# Bernal multilayers and graphite as sets of effective bilayers

## Statement

A Bernal stack consists of honeycomb layers that alternate between two lateral positions. Let electrons hop between nearest neighbours within a layer with amplitude $-\gamma_0$, and between vertically aligned sites of adjacent layers with amplitude $\gamma_1$. With the in-plane lattice constant $a$, the elementary charge $e>0$ and a perpendicular magnetic field $B>0$, define a velocity and a magnetic energy:

$$v=\frac{\sqrt3\,a\gamma_0}{2\hbar},\qquad \varepsilon=v\sqrt{2\hbar eB}. \tag{1}$$

Under the premises of the next section the following four results hold.

**1. Decomposition.** The Hamiltonian of $N$ layers is unitarily equivalent to a direct sum of $\lfloor N/2\rfloor$ bilayer Hamiltonians with the interlayer couplings

$$g_r=2\gamma_1\cos\frac{r\pi}{N+1},\qquad r=1,\dots,\lfloor N/2\rfloor, \tag{2}$$

and, for odd $N$, one monolayer Hamiltonian. All blocks have the same velocity $v$. The transformation does not depend on momentum or field.

**2. Landau levels.** The monolayer block has the levels $\pm\varepsilon\sqrt n$ with $n\ge1$ and one level at zero energy. A bilayer block of coupling $g$ has two levels at zero energy, the pair $\pm E_{1,+}$, and for each $n\ge2$ the four levels $\pm E_{n,+}$ and $\pm E_{n,-}$, where

$$E_{n,\pm}=\frac12\left[\sqrt{g^2+\varepsilon^2\left(\sqrt n+\sqrt{n-1}\right)^2}\pm\sqrt{g^2+\varepsilon^2\left(\sqrt n-\sqrt{n-1}\right)^2}\right]. \tag{3}$$

The subscripts $+$ and $-$ label the upper and the lower branch. Formula (3) gives $E_{1,-}=0$, which is one of the two zero levels. The lower branch has the band-edge mass $m=g/(2v^2)$.

**3. Optical lines.** Light does not connect different blocks, and within a block it changes $n$ by one. In the neutral stack the monolayer block absorbs at the photon energies $\varepsilon(\sqrt{n-1}+\sqrt n)$. Below the photon energy $\sqrt{g^2+\varepsilon^2}$, a bilayer block absorbs at

$$\hbar\omega_n=E_{n,-}+E_{n+1,-},\qquad n=1,2,\dots \tag{4}$$

**4. Graphite.** In the infinite stack with layer spacing $d$ and period $c=2d$, each wave number $k_z$ in the zone $-\pi/c<k_z\le\pi/c$ carries one bilayer block with

$$g(k_z)=2\gamma_1\cos\frac{k_zc}{2}. \tag{5}$$

Each line (4) spreads into a band with inverse-square-root peaks at its two edges. The upper edge comes from the point H ($k_z=\pi/c$) and the lower edge from the point K ($k_z=0$):

$$\hbar\omega_n^{\mathrm H}=v\sqrt{2\hbar eB}\,\left(\sqrt{n-1}+\sqrt n\right), \tag{6}$$

$$\hbar\omega_n^{\mathrm K}\simeq\frac{\hbar eB}{m_{\mathrm K}}\left(\sqrt{n(n-1)}+\sqrt{n(n+1)}\right),\qquad m_{\mathrm K}=\frac{\gamma_1}{v^2}. \tag{7}$$

Equation (7) is the leading term for $(n+1)\varepsilon^2\ll\gamma_1^2$. Outside that range the K edge is given by (3) and (4) with $g=2\gamma_1$.

## Premises and conventions

**Geometry.** The layers $j=1,\dots,N$ are parallel to the $xy$ plane, and each has two sublattices A and B. The vectors from an A site to its three B neighbours are $\boldsymbol\delta_1=a(0,1/\sqrt3)$ and $\boldsymbol\delta_{2,3}=a(\pm1/2,-1/(2\sqrt3))$. Even layers are shifted by $\boldsymbol\delta_1$ relative to odd layers. The B sites of odd layers and the A sites of even layers therefore form vertical chains, and the remaining sites have no vertical neighbour in an adjacent layer.

**Hamiltonian.** The electrons are independent. There is one orbital per site, the orbitals are orthonormal, and every site has the energy zero. The amplitudes $\gamma_0>0$ and $\gamma_1>0$ are the same throughout the stack, and all other hopping amplitudes are set to zero.

**Continuum limit.** The in-plane hopping is expanded to first order in the wave vector $\mathbf q$ measured from a zone corner, which presupposes $qa\ll1$. For a Landau level of index $n$ the corresponding premise is $\sqrt n\,a\ll\ell_B$, with $\ell_B=\sqrt{\hbar/(eB)}$.

**Field and spin.** The electron charge is $-e$. The field enters through the replacement of $\hbar\mathbf q$ by the kinetic momentum $\mathbf p=-i\hbar\nabla+e\boldsymbol{\mathcal A}$. The vector potential $\boldsymbol{\mathcal A}$ lies in the plane and is the same in every layer, so vertical hops acquire no phase. Spin contributes a degeneracy of two, and the Zeeman energy is left out.

**Light and occupation.** The light is linearly polarised in the plane, is uniform over the stack, and is treated by Fermi's golden rule. The levels have no width. The chemical potential is zero and the temperature tends to zero, so negative levels are full, positive levels are empty, and zero-energy levels are half occupied.

## Proof

### Step 1. One layer

Use Bloch sums whose phases refer to the actual in-plane positions of the sites. The matrix element between the A and B sums of one layer is $-\gamma_0 F(\mathbf k)$, with

$$F(\mathbf k)=\sum_{l=1}^3e^{i\mathbf k\cdot\boldsymbol\delta_l}=e^{ik_ya/\sqrt3}+2e^{-ik_ya/(2\sqrt3)}\cos\frac{k_xa}{2}.$$

At the zone corners $\mathbf k=\xi(4\pi/(3a),0)$, where $\xi=\pm1$ labels the two valleys, the cosine equals $-1/2$ and $F$ vanishes. The derivatives there are $\partial F/\partial k_x=-\xi\sqrt3a/2$ and $\partial F/\partial k_y=i\sqrt3a/2$. To first order, therefore, $-\gamma_0F=\hbar v(\xi q_x-iq_y)$, with $v$ as in (1). In the basis (A, B) the monolayer Hamiltonian is

$$\mathcal H_{\mathrm m}=v\begin{pmatrix}0&P^\dagger\\P&0\end{pmatrix},\qquad P=\xi p_x+ip_y. \tag{8}$$

A lateral shift leaves the vectors $\boldsymbol\delta_l$ unchanged, so (8) applies to odd and even layers alike.

### Step 2. The stack

A vertical hop joins sites with the same in-plane position and hence carries no Bloch phase. The Hamiltonian of the stack in one valley is

$$\mathcal H=v\sum_{j}\left(P\,|\mathrm B_j\rangle\langle\mathrm A_j|+\text{h.c.}\right)+\gamma_1\sum_{j\ \mathrm{odd}}\ \sum_{j'=j\pm1}\left(|\mathrm B_j\rangle\langle\mathrm A_{j'}|+\text{h.c.}\right), \tag{9}$$

where h.c. is the Hermitian conjugate and terms with $j'$ outside $1,\dots,N$ are absent.

For a vector $u$ with one component $u(j)$ per layer, write $|\mathrm A,u\rangle=\sum_ju(j)|\mathrm A_j\rangle$, and likewise for B. Define the hopping matrix $T$ of an open chain by

$$(Tu)(j)=u(j-1)+u(j+1),\qquad u(0)=u(N+1)=0.$$

It turns a vector supported on odd layers into one supported on even layers, and conversely. If $u$ is supported on odd layers and $w$ on even layers, (9) gives

$$\begin{aligned}
\mathcal H|\mathrm A,u\rangle&=vP\,|\mathrm B,u\rangle,\\
\mathcal H|\mathrm B,u\rangle&=vP^\dagger|\mathrm A,u\rangle+\gamma_1|\mathrm A,Tu\rangle,\\
\mathcal H|\mathrm A,w\rangle&=vP\,|\mathrm B,w\rangle+\gamma_1|\mathrm B,Tw\rangle,\\
\mathcal H|\mathrm B,w\rangle&=vP^\dagger|\mathrm A,w\rangle.
\end{aligned} \tag{10}$$

Here $P$ and $P^\dagger$ act on the in-plane wave function that multiplies each basis state. The four states span an invariant subspace if $Tu$ is proportional to $w$ and $Tw$ to $u$. The next step constructs a complete set of such pairs.

### Step 3. Standing waves of the chain

Let $\theta_r=r\pi/(N+1)$ for $r=1,\dots,N$, and put

$$f_r(j)=\sqrt{\frac{2}{N+1}}\,\sin j\theta_r.$$

These vectors vanish at $j=0$ and $j=N+1$. The identity $\sin(j-1)\theta+\sin(j+1)\theta=2\cos\theta\,\sin j\theta$ then gives

$$Tf_r=\lambda_rf_r,\qquad\lambda_r=2\cos\theta_r.$$

The $N$ eigenvalues are distinct, because the cosine decreases strictly between $0$ and $\pi$. Since $T$ is real and symmetric, the $f_r$ are orthogonal. For the norm, note that $e^{2i\theta_r}$ is an $(N+1)$th root of unity different from 1, so that $\sum_{j=0}^N\cos2j\theta_r=0$. It follows that $\sum_{j=1}^N\sin^2j\theta_r=(N+1)/2$, and the $f_r$ form an orthonormal basis.

Because $\theta_{N+1-r}=\pi-\theta_r$, the standing waves come in pairs:

$$f_{N+1-r}(j)=(-1)^{j+1}f_r(j),\qquad\lambda_{N+1-r}=-\lambda_r.$$

For $r=1,\dots,\lfloor N/2\rfloor$ the two members are different, and they can be replaced by

$$u_r=\frac{f_r+f_{N+1-r}}{\sqrt2},\qquad w_r=\frac{f_r-f_{N+1-r}}{\sqrt2}. \tag{11}$$

The vector $u_r$ equals $\sqrt2f_r$ on odd layers and vanishes on even layers. The vector $w_r$ equals $\sqrt2f_r$ on even layers and vanishes on odd layers. Applying $T$ to (11) gives

$$Tu_r=\lambda_rw_r,\qquad Tw_r=\lambda_ru_r. \tag{12}$$

For even $N$ the pairs exhaust the basis. For odd $N$ the wave with $r=(N+1)/2$ is its own partner; call it $u_0$. It is proportional to $\sin(j\pi/2)$, so it is supported on odd layers, and it obeys $Tu_0=0$.

### Step 4. The blocks

Insert (12) into (10). In the ordered basis $|\mathrm A,u_r\rangle,|\mathrm B,u_r\rangle,|\mathrm A,w_r\rangle,|\mathrm B,w_r\rangle$ the Hamiltonian is

$$\mathcal H_g=\begin{pmatrix}0&vP^\dagger&0&0\\vP&0&g&0\\0&g&0&vP^\dagger\\0&0&vP&0\end{pmatrix} \tag{13}$$

with $g=\gamma_1\lambda_r=g_r$. This is (9) for two layers with $\gamma_1$ replaced by $g_r$, and $g_r>0$ because $\theta_r<\pi/2$. For odd $N$, the relation $Tu_0=0$ removes the interlayer term from the first two lines of (10). The states $|\mathrm A,u_0\rangle$ and $|\mathrm B,u_0\rangle$ then carry the monolayer Hamiltonian (8).

The new basis is orthonormal and has $2N$ members, so the blocks exhaust the Hamiltonian. Its coefficients are pure numbers that depend on the layer index, and no step has interchanged $P$ and $P^\dagger$. The decomposition therefore holds for any in-plane vector potential common to all layers, including a time-dependent one. This proves result 1.

Changing the valley replaces $P$ by $-P^\dagger$. In (13) this change is undone by reversing the order of the four basis states and changing the signs of the first and the last. In (8) it is undone by exchanging the two states and changing the sign of one. The two valleys thus have the same levels and the same optical transition strengths, and from here on $\xi=+1$.

### Step 5. Bands and masses at zero field

Consider a Hermitian tridiagonal $4\times4$ matrix with zero diagonal and off-diagonal elements of moduli $s$, $g$ and $t$. Expanding its characteristic determinant along the last row gives in turn the leading minors $E$, $E^2-s^2$ and $E^3-(s^2+g^2)E$, and finally

$$D(E)=(E^2-s^2)(E^2-t^2)-g^2E^2. \tag{14}$$

At zero field $P$ is a number of modulus $p$, and (13) has $s=t=vp$. The condition $D=0$ becomes $E^2-v^2p^2=\pm gE$. Its four solutions are $\pm E_+(p)$ and $\pm E_-(p)$, with

$$E_\pm(p)=\sqrt{\frac{g^2}{4}+v^2p^2}\pm\frac g2.$$

For $vp\ll g$ the lower branch is $E_-\simeq v^2p^2/g$. Equating this to $p^2/(2m)$ gives

$$m=\frac{g}{2v^2}. \tag{15}$$

The monolayer block (8) has the linear bands $\pm vp$.

### Step 6. Landau levels

In the field, $[p_x,p_y]=-i\hbar eB$, so that $[P^\dagger,P]=2\hbar eB$. The operator $b$ defined by

$$vP^\dagger=\varepsilon b,\qquad vP=\varepsilon b^\dagger$$

obeys $[b,b^\dagger]=1$. Its number states satisfy $b|n\rangle=\sqrt n\,|n-1\rangle$ and $b^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. Each of them has the Landau degeneracy $eB/(2\pi\hbar)$ per unit area, counted by a guiding-centre label on which $b$ does not act.

For the monolayer, substitution in (8) shows that $(|n-1\rangle,\pm|n\rangle)/\sqrt2$ has the energy $\pm\varepsilon\sqrt n$ for $n\ge1$. The state $(0,|0\rangle)$ has the energy zero and is given the index $n=0$.

For the bilayer, (13) maps states of the form

$$\Psi_n=\left(\phi_1|n-2\rangle,\ \phi_2|n-1\rangle,\ \phi_3|n-1\rangle,\ \phi_4|n\rangle\right) \tag{16}$$

into states of the same form. Components with a negative oscillator number are omitted. Every number state of every component occurs for one value of $n\ge0$, so these subspaces are complete. The amplitudes $\phi_i$ form an eigenvector of

$$h_n=\begin{pmatrix}0&\varepsilon\sqrt{n-1}&0&0\\\varepsilon\sqrt{n-1}&0&g&0\\0&g&0&\varepsilon\sqrt n\\0&0&\varepsilon\sqrt n&0\end{pmatrix}. \tag{17}$$

For $n=0$ the fourth component alone survives, and the energy is zero. For $n=1$ the last three components survive, and the characteristic equation is $E(E^2-g^2-\varepsilon^2)=0$. Its roots are $\pm\sqrt{g^2+\varepsilon^2}=\pm E_{1,+}$ and zero, the latter with the amplitudes

$$(\phi_2,\phi_3,\phi_4)=\frac{(\varepsilon,0,-g)}{\sqrt{\varepsilon^2+g^2}}. \tag{18}$$

For $n\ge2$, equation (14) gives

$$\left[E^2-(n-1)\varepsilon^2\right]\left[E^2-n\varepsilon^2\right]=g^2E^2. \tag{19}$$

This is a quadratic equation in $E^2$. The sum and the product of its roots give

$$E_{n,+}^2+E_{n,-}^2=g^2+(2n-1)\varepsilon^2,\qquad E_{n,+}E_{n,-}=\varepsilon^2\sqrt{n(n-1)}.$$

Adding twice the second relation to the first, or subtracting it, yields

$$\left(E_{n,+}\pm E_{n,-}\right)^2=g^2+\varepsilon^2\left(\sqrt n\pm\sqrt{n-1}\right)^2. \tag{20}$$

Half the sum and half the difference of the square roots of these two expressions are (3), which proves result 2. Each bilayer block contributes two zero levels and the monolayer block one. The stack therefore has $N$ zero levels per spin and valley, or $4NeB/(2\pi\hbar)$ zero-energy states per unit area.

Three properties of the levels follow.

First, for $g>0$ and $n\ge2$ the left side of (19) minus the right side is negative at $E^2=(n-1)\varepsilon^2$. That value therefore lies between the roots:

$$E_{n,-}^2<(n-1)\varepsilon^2. \tag{21}$$

Second, the product of the two expressions (20) is

$$\left(E_{n,+}^2-E_{n,-}^2\right)^2=g^4+2(2n-1)g^2\varepsilon^2+\varepsilon^4.$$

Both the sum and the difference of the squared energies thus increase with $n$, and so $E_{n,+}\ge E_{1,+}$.

Third, for $4n\varepsilon^2\ll g^2$ the square roots in (3) can be expanded in powers of $\varepsilon^2/g^2$:

$$E_{n,-}=\sqrt{n(n-1)}\,\frac{\varepsilon^2}{g}\left[1-\frac{(2n-1)\varepsilon^2}{2g^2}+O\!\left(\frac{n^2\varepsilon^4}{g^4}\right)\right]. \tag{22}$$

By (1) and (15), $\varepsilon^2/g=\hbar eB/m$. The leading term is linear in $B$ and contains the cyclotron energy of the band-edge mass.

### Step 7. Optical transitions

The light adds a uniform term $\delta\boldsymbol{\mathcal A}$ to the vector potential. By Step 4 the Hamiltonian remains block diagonal, so light causes no transitions between blocks. Within a block the perturbation is

$$\delta\mathcal H=ev\left[(\delta\mathcal A_x+i\,\delta\mathcal A_y)M+(\delta\mathcal A_x-i\,\delta\mathcal A_y)M^\dagger\right],$$

where $M$ is the matrix that multiplies $vP$ in the Hamiltonian. For linear polarisation the coefficients of $M$ and $M^\dagger$ have equal, nonzero moduli.

In the monolayer, $M$ moves the first component into the second place. It turns a state of index $n\ge1$ into $(0,|n-1\rangle)/\sqrt2$, which has the index $n-1$. The matrix element between normalised states of indices $n$ and $n-1$ has the modulus $1/2$ for $n\ge2$ and $1/\sqrt2$ for $n=1$. With the stated occupations, absorption occurs at $\varepsilon(\sqrt{n-1}+\sqrt n)$.

In the bilayer, $M$ moves component 1 into place 2 and component 3 into place 4. Applied to (16) with index $n+1$, it gives $(0,\phi_1|n-1\rangle,0,\phi_3|n\rangle)$, a state of index $n$. Hence $M$ lowers the index by one and $M^\dagger$ raises it by one. Between a state of index $n+1$, with amplitudes $\phi_i$ and energy $E$, and a state of index $n$, with amplitudes $\phi_i'$ and energy $E'$, the element is

$$M_n=\phi_2'\phi_1+\phi_4'\phi_3. \tag{23}$$

The amplitudes have been chosen real, as (17) permits.

It remains to show that (23) does not vanish for the transitions (4). For $g>0$ and a nonzero energy $E$, the first, second and fourth rows of (17) give, for a state of index $n$,

$$\phi_1=\frac{\varepsilon\sqrt{n-1}}{E}\phi_2,\qquad\phi_3=\frac{E^2-(n-1)\varepsilon^2}{gE}\phi_2,\qquad\phi_4=\frac{\varepsilon\sqrt n}{E}\phi_3. \tag{24}$$

Here $\phi_2\ne0$, since otherwise the whole vector would vanish. For $n\ge2$, using (24) for both states turns (23) into

$$M_n=\varepsilon\sqrt n\left(\frac{\phi_2\phi_2'}{E}+\frac{\phi_3\phi_3'}{E'}\right).$$

On the lower branch, (21) and (24) show that $\phi_3/\phi_2$ has the sign opposite to that of the energy. If $E$ and $E'$ have opposite signs, so do $\phi_3\phi_3'$ and $\phi_2\phi_2'$. The two terms in the bracket then have the same sign and cannot cancel. For $n=1$ the primed state is (18), and

$$M_1=\frac{2\varepsilon^2-E^2}{E\sqrt{\varepsilon^2+g^2}}\,\phi_2,$$

which is nonzero because $E_{2,-}^2<\varepsilon^2$.

The transitions $-E_{n+1,-}\to E_{n,-}$ and $-E_{n,-}\to E_{n+1,-}$ are therefore allowed, and both have the energy (4). For $n=1$ they end or start on a half-occupied zero level. A transition between the two zero levels has no energy. Every other absorbing transition involves an upper-branch level and costs at least $E_{1,+}=\sqrt{g^2+\varepsilon^2}$. This proves result 3.

### Step 8. Graphite

Take an even number $N$ of layers with periodic boundary conditions, and let $N$ tend to infinity. Equations (10) still hold, with $T$ acting on a ring. Replace the standing waves by

$$u_{k_z}(j)=\sqrt{\frac2N}\,e^{ik_zjd}\quad(j\text{ odd}),\qquad w_{k_z}(j)=\sqrt{\frac2N}\,e^{ik_zjd}\quad(j\text{ even}),$$

each vanishing on the other layers, with $k_z$ a multiple of $2\pi/(Nd)$. Adding $\pi/d=2\pi/c$ to $k_z$ changes the sign of $u_{k_z}$ and leaves $w_{k_z}$ unchanged. The independent values are thus the $N/2$ values in $-\pi/c<k_z\le\pi/c$, and the corresponding $N$ vectors form an orthonormal basis.

Since $e^{ik_z(j-1)d}+e^{ik_z(j+1)d}=2\cos(k_zd)\,e^{ik_zjd}$, the pairs obey (12) with the eigenvalue $2\cos k_zd$. Step 4 then gives the block (13) with the coupling (5). Comparison with (2) shows that the bilayer blocks of a finite stack coincide with those of graphite at $k_zd=r\pi/(N+1)$.

At H the coupling vanishes and (13) separates into two monolayers. Equation (3) reduces to $E_{n,-}=\varepsilon\sqrt{n-1}$ and $E_{n,+}=\varepsilon\sqrt n$, so that (4) becomes (6). At K the coupling is $2\gamma_1$, and (15) gives $m_{\mathrm K}=\gamma_1/v^2$, twice the mass of the two-layer stack. Inserting the leading term of (22) into (4) gives (7). The condition on (22), applied to the index $n+1$ with $g=2\gamma_1$, is $(n+1)\varepsilon^2\ll\gamma_1^2$.

### Step 9. The absorption edges at K and H

Uniform light conserves $k_z$, because $k_z$ labels the blocks. By the golden rule, the absorption due to the transitions (4) of index $n$ is proportional to $M_n^2$ times the joint density of states

$$J_n(\hbar\omega)=\int_{-\pi/c}^{\pi/c}\frac{dk_z}{2\pi}\,\delta\big(\hbar\omega-\hbar\omega_n(k_z)\big).$$

This function diverges where $\omega_n$ is stationary in $k_z$. The levels (3) depend on $k_z$ through $g^2=2\gamma_1^2(1+\cos k_zc)$, so that

$$\frac{d(\hbar\omega_n)}{dk_z}=-2\gamma_1^2c\,\sin(k_zc)\,\frac{\partial(\hbar\omega_n)}{\partial(g^2)}. \tag{25}$$

The two square roots in (3) equal $E_{n,+}+E_{n,-}$ and $E_{n,+}-E_{n,-}$. Differentiating them gives

$$\frac{\partial E_{n,-}}{\partial(g^2)}=\frac14\left[\frac1{E_{n,+}+E_{n,-}}-\frac1{E_{n,+}-E_{n,-}}\right]=-\frac{E_{n,-}}{2\left(E_{n,+}^2-E_{n,-}^2\right)}.$$

Because $E_{n+1,-}>0$ for every $n\ge1$, the derivative $\partial(\hbar\omega_n)/\partial(g^2)$ is strictly negative. The zeros of (25) are then those of $\sin k_zc$, namely K and H, and $\omega_n$ rises monotonically from the first to the second.

At a distance $\kappa$ in $k_z$ from either point X, the line energy is $\hbar\omega_n\simeq\hbar\omega_n^{\mathrm X}+\beta_{\mathrm X}\kappa^2/2$. Differentiating (25) once more gives the curvatures

$$\beta_{\mathrm K}=-2\gamma_1^2c^2\left.\frac{\partial(\hbar\omega_n)}{\partial(g^2)}\right|_{g=2\gamma_1}>0,\qquad\beta_{\mathrm H}=-\frac{\gamma_1^2c^2}{\varepsilon}\left(\sqrt{n-1}+\sqrt n\right)<0.$$

The zone is periodic, so at either point the two values $\pm\kappa$ contribute to the integral, each with the weight $1/(2\pi|\beta_{\mathrm X}\kappa|)$. Near the edge, therefore,

$$J_n\simeq\frac{1}{\pi\sqrt{2\beta_{\mathrm X}\left(\hbar\omega-\hbar\omega_n^{\mathrm X}\right)}}.$$

This expression applies above the K edge and below the H edge.

The element $M_n$ is nonzero at K by Step 7. At H the eigenvalues within each subspace (16) remain distinct, so the eigenvectors tend continuously to those of the two monolayers. The modulus of $M_n$ then tends to $1/2$, or to $1/\sqrt2$ for $n=1$. Both divergences of $J_n$ consequently appear in the absorption: a series proportional to $\sqrt B$ from H, and a series from K that is linear in $B$ at low field. This proves result 4.

## Numerical illustration: the Bernal pentalayer

For $N=5$ the angles are $\theta_r=r\pi/6$. Equation (2) gives two bilayers with $g_1=\sqrt3\,\gamma_1$ and $g_2=\gamma_1$, and there is one monolayer. The layer vectors of Step 3 are

$$u_1=\frac{(1,0,2,0,1)}{\sqrt6},\qquad w_1=\frac{(0,1,0,1,0)}{\sqrt2},$$

$$u_2=\frac{(1,0,0,0,-1)}{\sqrt2},\qquad w_2=\frac{(0,1,0,-1,0)}{\sqrt2},$$

$$u_0=\frac{(1,0,-1,0,1)}{\sqrt3}.$$

The monolayer states have one third of their weight on each odd layer, and the states of the block $r=2$ have none on the central layer.

Take a model pentalayer with the assumed parameters $\gamma_0$ = 3.0 eV, $\gamma_1$ = 0.4 eV and $a$ = 0.25 nm; the numbers below belong to this model. Equation (1) gives $v$ = 9.87 × 10⁵ m/s. At the fields $B_1$ = 1 T and $B_2$ = 4 T the magnetic energy $\varepsilon$ is 35.8 meV and 71.6 meV. The first two lines involve indices up to $n=3$, for which $\sqrt n\,a/\ell_B$ = 0.034 at the higher field, in keeping with the continuum premise.

The table lists the couplings (2), the masses (15) and the line energies from (3) and (4), with all energies in meV. The monolayer row is also the H edge of graphite with the same parameters, and the last row is its K edge.

| Block | $g$ | $m/m_e$ | $\hbar\omega_1(B_1)$ | $\hbar\omega_2(B_1)$ | $\hbar\omega_1(B_2)$ | $\hbar\omega_2(B_2)$ |
|---|---|---|---|---|---|---|
| monolayer | 0 | 0 | 35.8 | 86.4 | 71.6 | 173 |
| bilayer $r=2$ | 400 | 0.0361 | 4.48 | 12.2 | 17.3 | 46.5 |
| bilayer $r=1$ | 693 | 0.0626 | 2.61 | 7.11 | 10.3 | 28.0 |
| graphite, K | 800 | 0.0722 | 2.26 | 6.16 | 8.96 | 24.4 |

Here $m_e$ is the free-electron mass. Transitions that involve an upper branch of the pentalayer cost at least $\sqrt{\gamma_1^2+\varepsilon^2}$, which is 402 meV at $B_1$ and 406 meV at $B_2$. All tabulated lines lie below these thresholds. The five zero levels per spin and valley hold 4.84 × 10¹¹ states per cm² at $B_1$.

The field dependence separates the blocks. When the field is raised by the factor 4.0, the first monolayer line rises by the factor 2.00, the square root of the field ratio. The first lines of the bilayers $r=1$ and $r=2$ rise by the factors 3.95 and 3.87. Both fall short of the field ratio, as the negative correction in (22) requires, and the shortfall is larger for the weaker coupling. For the block $r=2$ at $B_2$, the linear term of (22) gives $\hbar\omega_1$ = 18.13 meV, the first correction lowers this to 17.26 meV, and the closed form (3) gives 17.33 meV.

The first monolayer line grows as $\sqrt B$, whereas the first lines of the two bilayers start out linear in $B$, as the logarithmic plot of $\hbar\omega_1$ shows for $\gamma_0$ = 3.0 eV, $\gamma_1$ = 0.4 eV and $a$ = 0.25 nm. At high field the exact line of the block $r=2$ bends below the linear term of (22). Both bilayer lines stay between the K edge of graphite and its H edge, which coincides with the monolayer line.

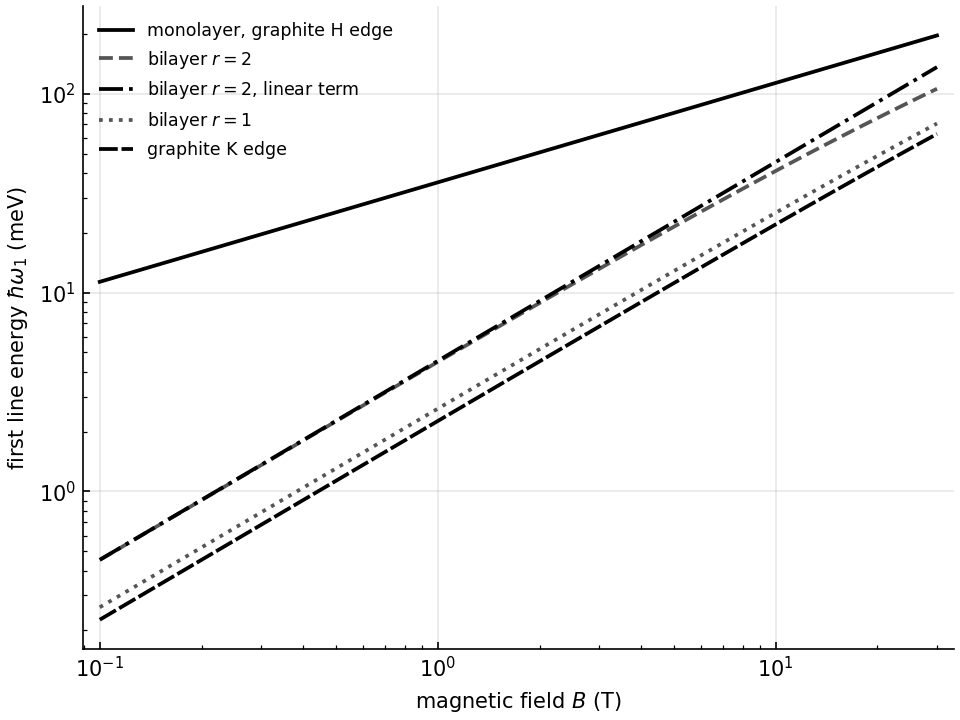

